# A switching barrier read from stress

Two quantities today. The first is mechanical: the stress in a ferroelectric film, which shows up in how it bends its substrate. The second is the height of the energy hill that the polarization must cross to turn from one direction to another. You would normally look for that hill in switching experiments. I want to get it from the stress.

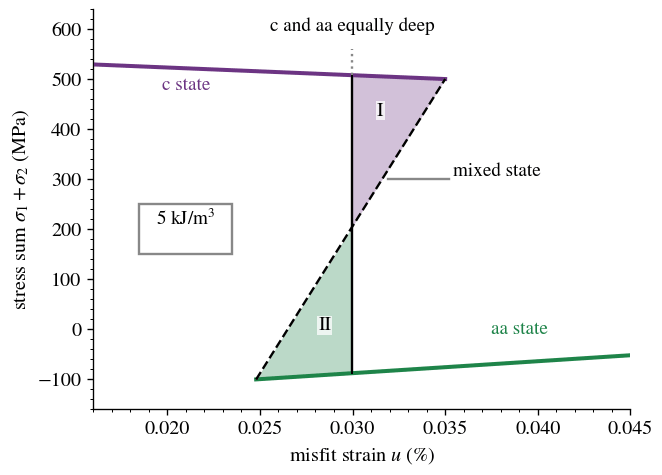

The film is a model: one uniform domain at 720 K, with an energy expanded to fourth order in the polarization and rough coefficients in the range of lead titanate. The substrate sets the same strain $u$ along both in-plane directions.

On the purple line, the polarization points out of the plane. On the green line, it lies in the plane, along a diagonal. The dashed line has both components, and it is no resting place: it is the pass between the two valleys. Its energy above a valley is our barrier.

Now stretch the film by a small $du$. The work per volume is

$$df = (\sigma_1+\sigma_2)\,du .$$

The polarization readjusts as we stretch, but that adds nothing to first order, because each line follows a stationary point of the energy. A pass is as stationary as a valley, so the rule holds on the dashed line too.

Come with me to the right-hand tip of region I, where dashed meets purple. Here the pass has merged with the c valley, so the barrier out of c is zero. Walk left. With each step, the barrier grows by the vertical gap between purple and dashed, times the step. When we reach the black vertical, we have collected the whole of region I. **That area is the barrier out of c, at the strain where we stopped.**

Let's measure it. Region I is nearly a triangle. Its side on the black line runs from about 200 to just above 500 MPa, and its width is about 0.005 %, which is $5\times10^{-5}$:

$$\tfrac12\,(3\times10^{8}\ \text{Pa})(5\times10^{-5}) = 7.5\ \text{kJ/m}^3 .$$

The grey box gives you the scale: region I should hold one and a half of them.

The other route never mentions stress. Hold the strain at the black line, turn the polarization from c to aa over the lowest uniform path, and compute the energy at the top. That gives 7.6 kJ/m³.

Now do region II yourselves, starting from its lower left tip, where the pass merges with aa. You are measuring the climb out of the other valley. At the black line the two valleys are equally deep and share one pass, so the two climbs must match. Slide the black line to the right and I shrinks while II grows: c becomes easier to leave, aa harder.

One more step. Nobody can hold a film on the dashed line to measure its stress. Do we need it? In this fourth-order model it is straight, so its two ends fix it, and those are simply the ends of the solid lines. Call the full length of the black line $J$, the jump in stress, and let $w$ be the width of either region, since they are almost the same. Each triangle then has a side of about $J/2$, and

$$\text{barrier} \approx \tfrac14 J w .$$

Read $J$ from the purple line down to the green one, put it in, and compare with what we found for region I. Everything in that formula belongs to states that are at least metastable.

Which parts of this survive in a better model? The area rule does, for any smooth energy of a uniform film. The straight dashed line need not, and neither does the number: with rough sixth-order terms added, the barrier drops to about 4 kJ/m³. And this is the price of turning the whole film at once. A real film can nucleate domains and move their walls, and unless something holds it uniform, this aa state already breaks up above a thickness of one or two nanometres. So take the area as the barrier for uniform rotation, and expect a real film to look for a cheaper way across.